# Duplicate execution with retry: how do cost and residual error scale?

## Question

A circuit that suffers soft errors executes each calculation twice. If the two results agree, the result is accepted. If they differ, both are discarded and a fresh pair is run, until a pair agrees. Each run is wrong with probability $p$, and two wrong runs agree with probability $c$.

How many pairs does this take on average, and how often is the accepted result wrong? How do both answers behave for small and large $p$ and $c$, and where are the crossovers? My result is a single bit, so all wrong results agree.

## Answer

The mean number of pairs $N$ and the probability $E$ that the accepted result is wrong are

$$N=\frac{1}{(1-p)^2+c\,p^2},\qquad E=\frac{c\,p^2}{(1-p)^2+c\,p^2}.$$

For one bit, $c=1$. Then $E\simeq p^2$ at small $p$, the cost peaks at two pairs, and the scheme beats a single run for $0<p<1/2$.

### Premises and derivation

- All runs are statistically independent and have the same $p$.
- Right results agree with each other, and a right result differs from a wrong one.
- The comparison is free of faults, and there is no cap on the number of pairs.
- $c$ is the probability of agreement given that both runs of a pair are wrong.

A pair agrees with probability

$$A=(1-p)^2+c\,p^2 .$$

The first agreement falls on pair $n$ with probability $A(1-A)^{n-1}$. For $A>0$,

$$N=\sum_{n\ge1}nA(1-A)^{n-1}=\frac1A,\qquad
E=\sum_{n\ge1}(1-A)^{n-1}c\,p^2=\frac{c\,p^2}{A}.$$

The case $p=1$, $c=0$ has $A=0$ and never ends, so it is excluded.

### Dimensional analysis

Let each run last a time $\tau$, let upsets strike it at a rate $\lambda$, and let a comparison take $t_c$. The two runs of a pair proceed in parallel on separate hardware, so a pair takes $\tau+t_c$. Time is the one dimension present, and the inputs form the dimensionless groups

$$x=\lambda\tau,\qquad \kappa=\frac{t_c}{\tau},\qquad c .$$

The upset mechanism turns $x$ into $p(x)$. The mean time $T$ to acceptance is then

$$\frac{T}{\tau}=N\,(1+\kappa).$$

The fault-free comparison leaves $E$ independent of $\kappa$. For $\kappa\ll1$ the time is $T\simeq N\tau$ with relative correction $\kappa$. For $\kappa\gg1$ it is $T\simeq Nt_c$ with relative correction $1/\kappa$. The crossover is at $\tau=t_c$.

### Small and large $p$ at fixed $c$

Expanding $1/A$ with $A=1-2p+(1+c)p^2$ gives, for $p\to0$,

$$N=1+2p+(3-c)p^2+O(p^3),\qquad E=c\,p^2\,[1+2p+O(p^2)].$$

The extra cost is linear in $p$, because one faulty run spoils a pair. The residual error is quadratic, because it takes two faulty runs. The agreement probability $c$ sets the leading error but enters the cost at second order.

For $p\to1$ with $c>0$, put $q=1-p$. Then $A=c-2cq+(1+c)q^2$, and

$$N=\frac1c\,[1+2q+O(q^2)],\qquad E=1-\frac{q^2}{c}\,[1+2q+O(q)^2].$$

Here the pairs agree on wrong results, and right results are accepted with a probability quadratic in $q$.

### Small and large $c$ at fixed $p$

In terms of the odds $r=p/(1-p)$ of a wrong run,

$$E=\frac{c\,r^2}{1+c\,r^2},\qquad N=\frac{1}{(1-p)^2\,(1+c\,r^2)} .$$

The odds of a wrong accepted result are thus $c\,r^2$. For $c\to0$ at fixed $p<1$,

$$E=c\,r^2-c^2r^4+\dots,\qquad N=\frac{1-c\,r^2+\dots}{(1-p)^2}.$$

The upper end of the range is $c=1$. With $c=1-d$ and $A_1=1-2p+2p^2$, first order in $d$ gives

$$N=\frac1{A_1}\left[1+\frac{d\,p^2}{A_1}\right],\qquad
E=\frac{p^2}{A_1}\left[1-\frac{d\,(1-p)^2}{A_1}\right].$$

A little disagreement among wrong results therefore raises the cost and lowers the error when $0<p<1$.

### The corner where the limits compete

The limits $c\to0$ and $p\to1$ do not commute. Taking $c\to0$ first gives $E\to0$, while taking $p\to1$ first gives $E\to1$. The scaled variable $y=(1-p)/\sqrt c$ resolves the corner. Inserting $1-p=\sqrt c\,y$ gives

$$A=c\,[\,y^2+(1-\sqrt c\,y)^2\,],$$

and at fixed $y$ for small $c$

$$cN=\frac{1}{1+y^2}+\frac{2\sqrt c\,y}{(1+y^2)^2}+\dots,\qquad
E=\frac{1}{1+y^2}-\frac{2\sqrt c\,y^3}{(1+y^2)^2}+\dots$$

The corner thus has a width of order $\sqrt c$ in $1-p$. Large $y$ recovers the first order of limits and $y\to0$ the second.

### Two crossovers in $p$

**Right and wrong equally likely.** The condition $c\,r^2=1$ gives $E=1/2$ at

$$p_*=\frac{1}{1+\sqrt c}.$$

**Break-even with a single run.** Retry helps when the odds fall, $c\,r^2<r$, so for $p>0$ when $c\,r<1$. This means

$$p<p_b=\frac{1}{1+c}.$$

The cost peaks at this same point, since $dA/dp=-2(1-p)+2cp$ vanishes there and $A$ is convex in $p$. The peak is

$$N_{\max}=1+\frac1c ,$$

one pair more than the value $1/c$ at $p=1$.

A model of the output explains the coincidence. Let a result have $b$ bits, so $M=2^b$ possible values, and let a wrong run give each of the $M-1$ wrong values with equal probability. Then $c=1/(M-1)$, $p_b=1-1/M$ and $N_{\max}=M$. At $p_b$ all $M$ values are equally likely, right one included. Agreement then carries no information about which value is right, and it is also at its rarest.

| bits $b$ | $c$ | $p_*$ | $p_b$ | $N_{\max}$ |
|---|---|---|---|---|
| 1 | 1 | 0.500 | 0.500 | 2 |
| 2 | 0.333 | 0.634 | 0.750 | 4 |
| 8 | 0.00392 | 0.941 | 0.9961 | 256 |

In the one-bit row, the two crossovers merge at $p=1/2$.

Compared with a single run, whose error is $p$, retry leaves the error $E$, plotted here against $p$ for results of 1, 2 and 8 bits with $c=1/(2^b-1)$. Each retry curve passes $E=1/2$ at $p_*$ and meets the single-run line at $p_b$, which for 8 bits lies close to $p=1$. With more bits, the error stays low up to larger $p$ and then rises more steeply.

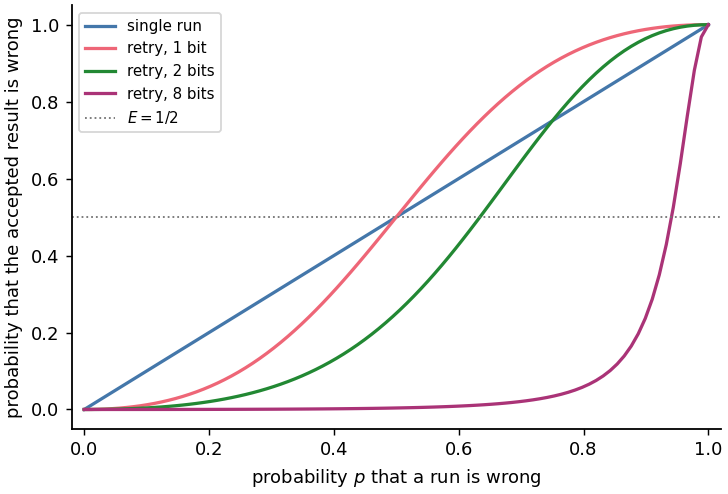

### The one-bit case

With $c=1$ the formulas become

$$N=\frac{1}{1-2p+2p^2},\qquad E=\frac{p^2}{1-2p+2p^2}.$$

Exchanging $p$ and $1-p$ leaves $N$ unchanged and turns $E$ into $1-E$. Near the crossover the natural variable is $u=1-2p$:

$$N=\frac{2}{1+u^2}=2-2u^2+\dots,\qquad E=\frac12-\frac{u}{1+u^2}=\frac12-u+u^3-\dots$$

The cost is flat to first order there, while the error changes linearly. The factor by which retry reduces the error of a single run is

$$\frac pE=\frac1p-2+2p .$$

It grows as $1/p$ for small $p$ and falls to 1 at $p=1/2$.

### A model circuit: parity of a data block

Consider a register that accumulates the parity of a data block while the block is read for a time $\tau$. The data are stored without error and can be read again. Strikes form a Poisson process of rate $\lambda$, and each strike flips the register whatever its state. A flip carries through to the final parity, so the result is wrong after an odd number of strikes:

$$p=e^{-x}\sinh x=\frac{1-e^{-2x}}{2},\qquad x=\lambda\tau .$$

Two such registers read the block in parallel, with independent strikes. Since $u=1-2p=e^{-2x}$, the one-bit formulas take the closed forms

$$N=1+\tanh 2x,\qquad E=\frac12\left(1-\frac{1}{\cosh2x}\right).$$

For short blocks, $x\to0$,

$$N=1+2x-\tfrac83x^3+\dots,\qquad E=x^2-\tfrac53x^4+\dots$$

For long blocks, $x\to\infty$,

$$N=2-2e^{-4x}+\dots,\qquad E=\tfrac12-e^{-2x}+\dots$$

This mechanism keeps $p$ below $1/2$, so retry reduces the error at every finite $x>0$. The crossovers follow from equating the leading terms. For the extra cost $N-1$, the terms $2x$ and $1$ meet at $x=1/2$. For the error, $x^2$ and $1/2$ meet at $x=1/\sqrt2$.

### Numbers

Take an assumed strike rate of 20 per second and an assumed comparison time of 0.01 ms. All values below belong to this model. The leading terms cross at $\tau=$ 25 ms for the cost, where $N=$ 1.76, and at $\tau=$ 35.4 ms for the error, where $E=$ 0.270.

| $\tau$ (ms) | $x$ | $p$ | $N$ | $E$ | $p/E$ | $T$ (ms) |
|---|---|---|---|---|---|---|
| 0.1 | 0.00200 | 0.00200 | 1.0040 | 4.00 × 10⁻⁶ | 499 | 0.110 |
| 1 | 0.0200 | 0.0196 | 1.0400 | 4.00 × 10⁻⁴ | 49.0 | 1.05 |
| 10 | 0.200 | 0.165 | 1.3799 | 0.0375 | 4.40 | 13.8 |
| 100 | 2 | 0.491 | 1.9993 | 0.482 | 1.02 | 200 |

The first two rows follow the law $E\simeq x^2$ to within one percent. In the last row the register is close to random: the error lies within five percent of $1/2$, and retry gains less than five percent over a single run.

### How many retries to allow

The mean does not fix a deadline. After $n$ pairs there is still no agreement with probability $(1-A)^n$. To bring this down to a tolerance $\delta$ takes the smallest whole number

$$n\ge\frac{\ln\delta}{\ln(1-A)},\qquad 1-A=2p(1-p)=\frac{1-e^{-4x}}{2}.$$

For small $p$ the right-hand side tends to $\ln(1/\delta)/\ln[1/(2p)]$, so the number of pairs grows logarithmically as $\delta$ falls. With $\delta=$ 10⁻⁶, the block of 1 ms needs a cap of 5 pairs and the block of 100 ms a cap of 20.

Such a cap leaves $E$ unchanged among accepted results, because the probability that an agreeing pair is wrong is $c\,p^2/A$ whatever the number of pairs before it.

### Where to cut a long stream

Let a long data stream be cut into blocks of reading time $\tau$, each with its own parity bit, comparison and retries. The mean time spent per unit of reading time is

$$g=N\,(1+\kappa)=(1+\tanh2x)\left(1+\frac kx\right),\qquad k=\lambda t_c .$$

Short blocks pay for comparisons and longer ones for repeats. For small $k$ and $x$,

$$g\simeq1+2k+2x+\frac kx .$$

The last two terms balance at a local minimum:

$$x_b=\sqrt{\frac k2}\,[1+k+\dots],\qquad \tau_b\simeq\sqrt{\frac{t_c}{2\lambda}},\qquad g_b\simeq1+2\sqrt{2k}+2k .$$

The correction $1+k$ comes from the cubic term of $\tanh2x$. It changes the condition $2=k/x^2$ into $2-8x^2=k/x^2$, whose solution is $x^2\simeq(k/2)(1+2k)$.

For the model circuit, $k=$ 2.00 × 10⁻⁴. The best block takes $\tau_b=$ 0.500 ms, and the time spent exceeds the reading time by 4.04 percent.

The error has no such minimum. There are $1/\tau$ blocks per unit of reading time, so wrong acceptances occur at the rate

$$\frac E\tau\simeq\lambda^2\tau\qquad(x\ll1),$$

which falls in proportion to $\tau$. At $\tau_b$ this rate is 0.200 per second of reading, against a strike rate of 20 per second.

Blocks shorter than $\tau_b$ by a factor $m$ cut the rate of wrong acceptances by $m$. The terms $2x+k/x$ then rise from $2\sqrt{2k}$ to

$$\left(m+\frac1m\right)\sqrt{2k}.$$

Halving the block thus halves the error rate and raises this part of the overhead by a quarter. For $m\gg1$ the overhead grows in proportion to $m$, so each further halving of the error rate nearly doubles it, as long as the term $k/x$ dominates.

### Summary of scalings

| regime | mean pairs $N$ | residual error $E$ |
|---|---|---|
| $p\to0$, fixed $c$ | $1+2p$ | $c\,p^2$ |
| $c\to0$, fixed $p<1$ | $(1-p)^{-2}$ | $c\,p^2/(1-p)^2$ |
| $p=1/(1+c)$ | $1+1/c$ | $p$ |
| $p\to1$, fixed $c>0$ | $1/c$ | $1-(1-p)^2/c$ |
| one bit, $p\to1/2$ | $2-2(1-2p)^2$ | $1/2-(1-2p)$ |